# Escape from a kinetic trap by an absorbing Markov chain

A kinetic trap is a group of states among which a system jumps many times before it leaves. We treat it as a continuous-time Markov chain under three premises:

1. The trap has finitely many **transient states** $i,j$. The jump $i\to j$ has rate $k_{ij}\ge 0$, with $k_{ii}=0$, and the jump from $i$ to an **absorbing state** $\alpha$ outside the trap has rate $R_{i\alpha}\ge 0$. Arrival in an absorbing state ends the escape.
2. The rates depend on the present state alone and stay constant until the escape.
3. From each transient state, some path of nonzero rates leads to an absorbing state.

The first index of a matrix is the starting state. Elapsed time is $\tau$, and $\mathbf 1$ is a column of ones of the length required. Answer each prediction before reading the solution behind it.

## Problem 1. The equation of motion

Let $P_{ij}(\tau)$ be the probability of being in $j$ at time $\tau$ after starting in $i$. Find the matrix $P(\tau)$.

> **Predict.** Which rates drain state $j$: those that leave the trap, or the internal ones as well?

**Solution.** Any jump out of $j$ drains it, so the loss rate is the total

$$a_j=\sum_l k_{jl}+\sum_\alpha R_{j\alpha}.$$

Balancing gain against loss gives

$$\frac{dP_{ij}}{d\tau}=\sum_l P_{il}k_{lj}-P_{ij}a_j .$$

Define $A_{ii}=a_i$ and $A_{ij}=-k_{ij}$ for $i\ne j$. Then $dP/d\tau=-PA$ with $P(0)=I$, so

$$P(\tau)=e^{-A\tau}.$$

The internal rates cancel in each row sum of $A$, which leaves

$$A\mathbf 1=R\mathbf 1. \tag{1}$$

The probability of still being in the trap is the survival function $S_i(\tau)=[P(\tau)\mathbf 1]_i$.

## Problem 2. The meaning of the inverse

Show that $A$ is invertible, and interpret $A^{-1}$.

> **Predict.** The entries of $A^{-1}$ have the dimension of time. Which time could entry $(i,j)$ be?

**Solution.** Fix a time $\tau_0>0$. By premise 3, each state has a nonzero probability of escaping within $\tau_0$. The states are finite in number, so $q=\max_i S_i(\tau_0)<1$. The chain has no memory, hence $S_i(m\tau_0)\le q^m$ for whole numbers $m$.

Since $0\le P_{ij}\le S_i$, the matrix $P$ decays exponentially and $N=\int_0^\infty P\,d\tau$ converges. Integrating the equation of motion gives

$$NA=P(0)-P(\infty)=I,\qquad N=A^{-1}.$$

The time integral of an occupation probability is a mean residence time. Thus $(A^{-1})_{ij}$ is the mean total time spent in $j$, over all visits, after a start in $i$.

## Problem 3. Time and number of jumps

Find the mean escape time $t_i$ and the mean number of jumps $n_i$, the final jump included.

> **Predict.** Both follow from the residence times. With what weight does each state enter?

**Solution.** The escape time is the sum of the times spent in all transient states, so each has weight one. Therefore $\mathbf t=A^{-1}\mathbf 1$, or

$$\boxed{A\mathbf t=\mathbf 1.} \tag{2}$$

As a check, split off the first jump. The system waits $1/a_i$ on average and then moves to $j$ with probability $k_{ij}/a_i$:

$$t_i=\frac1{a_i}+\sum_j\frac{k_{ij}}{a_i}\,t_j .$$

Multiplying by $a_i$ recovers row $i$ of (2).

While the system is in $j$, jumps occur at rate $a_j$. With these rates as weights, collected in a column $\mathbf a$,

$$A\mathbf n=\mathbf a. \tag{3}$$

A kinetic Monte Carlo simulation that executes each jump needs $n_i$ steps on average to leave the trap.

## Problem 4. The exit taken

Find the probability $B_{i\alpha}$ of ending in $\alpha$ after starting in $i$.

> **Predict.** Does $A^{-1}$ multiply $R$ from the left or from the right?

**Solution.** To be absorbed in $\alpha$ during $d\tau$, the system must occupy some $j$ and jump from there. The joint density of escape time and exit is therefore

$$f_{i\alpha}(\tau)=\sum_jP_{ij}(\tau)R_{j\alpha}=\left[e^{-A\tau}R\right]_{i\alpha}. \tag{4}$$

Integration over time replaces $P$ by $A^{-1}$, on the left:

$$\boxed{B=A^{-1}R.} \tag{5}$$

By (1), $B\mathbf 1=A^{-1}A\mathbf 1=\mathbf 1$, so the exit probabilities from each start sum to one. Neither (2) nor (5) required detailed balance or a separation of fast and slow rates.

## Problem 5. One step in place of many

Construct a single Monte Carlo step with the same joint distribution of escape time and exit as the jump-by-jump simulation.

> **Predict.** Is it enough to advance the clock by $t_i$ and choose the exit from $B$?

**Solution.** That rule reproduces the mean time and the exit probabilities, but it gives the time no spread, whereas (4) is a continuous density. To sample (4), draw independent numbers $u_1,u_2$, uniform between 0 and 1.

1. Solve $S_i(\tau_e)=u_1$ for the escape time $\tau_e$.
2. Use $u_2$ to choose $\alpha$ with probability $f_{i\alpha}(\tau_e)/\sum_\beta f_{i\beta}(\tau_e)$.

The function $S_i$ falls continuously from 1 to 0, so $\tau_e>\tau$ occurs when $u_1<S_i(\tau)$, which has probability $S_i(\tau)$. By (1), the density of $\tau_e$ is

$$-\frac{dS_i}{d\tau}=[PA\mathbf 1]_i=[PR\mathbf 1]_i=\sum_\beta f_{i\beta}.$$

Multiplying by the probability in step 2 returns $f_{i\alpha}$. The step is therefore exact for the chain defined by the three premises.

## Problem 6. An adatom in a vacancy island

Model the floor of a vacancy island on Cu(100) as a fixed $3\times3$ square block of sites holding one adatom. The adatom hops to each neighbouring site of the block at rate $k$. Along each of the twelve outward bonds it attaches to the island's rim at rate $g$, and attachment counts as absorption. For a start at the centre, find the mean escape time, the exit probabilities and the mean number of jumps.

> **Predict.** For $g\ll k$, guess that the nine sites are equally occupied. What escape time follows, and what share of escapes starts from the middle of a side?

**Solution.** Label the sites by their number of outward bonds: class 0 is the centre, class 1 the four side sites, class 2 the four corners. All sites of a class have the same total rate into each other class, so the class label is itself a Markov chain. Let exit $\alpha=1$ be attachment from a side site and $\alpha=2$ attachment from a corner. Then

$$A=\begin{pmatrix}4k&-4k&0\\-k&3k+g&-2k\\0&-2k&2k+2g\end{pmatrix},\qquad R=\begin{pmatrix}0&0\\g&0\\0&2g\end{pmatrix}.$$

Equations (2), (3) and (5) share the form $A\mathbf v=\mathbf y$, so one elimination serves them all. The first and last rows give

$$v_0=v_1+\frac{y_0}{4k},\qquad v_2=\frac{y_2+2kv_1}{2(k+g)}.$$

Inserting these in the middle row yields

$$v_1=\frac{(k+g)(y_0/4+y_1)+ky_2}{g(3k+g)}.$$

Now take for $\mathbf y$ the column $\mathbf 1$, the two columns of $R$, and the diagonal of $A$:

$$t_0=\frac1{4k}+\frac{9k+5g}{4g(3k+g)}, \tag{6}$$

$$B_{01}=\frac{k+g}{3k+g},\qquad B_{02}=\frac{2k}{3k+g}, \tag{7}$$

$$n_0=1+\frac{(k+g)(6k+g)}{g(3k+g)}. \tag{8}$$

As $g/k\to0$, we find $gt_0\to3/4$ and $B_{01}\to1/3$. This matches the guess: twelve exits shared among nine sites give an escape rate $12g/9$, and four of the twelve belong to side sites. In the same limit, $n_0$ grows as $2k/g$.

## Problem 7. The distribution for the island

Find the survival function $S_0(\tau)$ and the probability $w(\tau)$ that an escape at time $\tau$ takes exit 1.

> **Predict.** Which exit does a very early escape take?

**Solution.** The two coordinates of the adatom move independently, each over three positions. For one coordinate, let $p_m$ be the probability of the middle position and $p_e$ that of the two ends together. With a dot for $d/d\tau$,

$$\dot p_m=-2kp_m+kp_e,\qquad \dot p_e=2kp_m-(k+g)p_e .$$

The decay rates of this pair are

$$\lambda_\pm=\tfrac12\left[3k+g\pm\sqrt{(3k+g)^2-8kg}\right].$$

The sum $s=p_m+p_e$ obeys $\dot s=-gp_e$, so $s(0)=1$ and $\dot s(0)=0$. These conditions fix

$$s(\tau)=\frac{\lambda_+e^{-\lambda_-\tau}-\lambda_-e^{-\lambda_+\tau}}{\lambda_+-\lambda_-}.$$

The adatom remains in the trap while both coordinates survive, so $S_0=s^2$. The three classes have probabilities $p_m^2$, $2p_mp_e$ and $p_e^2$. Equation (4) then gives $f_{01}=2gp_mp_e$ and $f_{02}=2gp_e^2$, whence

$$w(\tau)=\frac{p_m}{s}=1+\frac{\dot s}{gs}. \tag{9}$$

As $\tau\to0$, $w\to1$: the earliest escapes take exit 1, which is two jumps from the centre, while exit 2 is three jumps away. At long times $w\to1-\lambda_-/g<1$. Escape time and exit are thus correlated, and step 2 of Problem 5 retains that correlation.

The side-exit probability falls from 1 to its plateau $1-\lambda_-/g$ over a time of order $1/k$, as the curves of (9) against $k\tau$ show for a start at the centre and $g/k=3$, $1$ and $1/10$. Slower attachment lowers the plateau toward the equal-occupation value $1/3$. For $g\ll k$ the fall is over long before the mean escape time $t_0\approx 3/(4g)$, so only the rare early escapes favour the side exit.

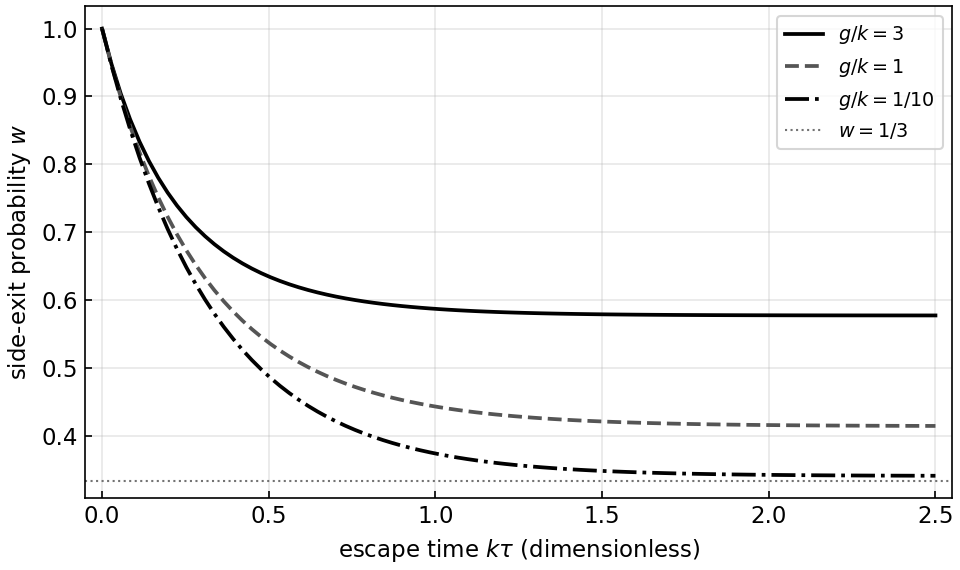

## Problem 8. Numbers for the Cu adatom

Take the rates

$$k=\nu e^{-E_d/k_BT},\qquad g=\nu e^{-E_a/k_BT},$$

with an assumed hop barrier $E_d$ of 0.5 eV and an assumed attachment barrier $E_a$ of 0.75 eV. Assume also that the common prefactor is $\nu=k_B\Theta_D/h$, where $\Theta_D$ is the compiled Debye temperature of Cu, 343 K (Wikipedia). The results belong to this model.

Evaluate (6) to (8) at 300 K and 600 K. Then carry out one escape at 600 K, given the draws 0.3 for $u_1$ and 0.6 for $u_2$.

> **Predict.** Which changes by the larger factor on cooling, the number of jumps or the probability of exit 1?

**Solution.** The prefactor is 7.15 × 10¹² s⁻¹, and the formulas give:

| Quantity | 300 K | 600 K |
|---|---|---|
| Hop rate $k$ (s⁻¹) | 2.85 × 10⁴ | 4.51 × 10⁸ |
| Attachment rate $g$ (s⁻¹) | 1.80 | 3.58 × 10⁶ |
| Mean escape time $t_0$ (s) | 0.417 | 2.10 × 10⁻⁷ |
| Side exit $B_{01}$ | 0.3333 | 0.3351 |
| Corner exit $B_{02}$ | 0.6667 | 0.6649 |
| Mean number of jumps $n_0$ | 3.17 × 10⁴ | 254 |

Cooling multiplies the number of jumps by 125, because $k/g=e^{(E_a-E_d)/k_BT}$ grows. The probability of exit 1 stays within one percent of its limit $1/3$ at both temperatures.

For the single escape, solving $s(\tau_e)^2=u_1$ gives an escape time of 253 ns. At that time (9) gives a side-exit probability $w$ of 0.3339. We choose exit 1 if $u_2<w$ and exit 2 otherwise. Here $u_2>w$, so the adatom attaches from a corner.

For a start at the centre, the symmetry of the square makes the eight outward bonds of the corners equally probable, so one further uniform draw selects the bond. The simulation places the adatom at the rim on that bond and advances the clock by 253 ns. This one step replaces a sequence that averages 254 jumps at 600 K.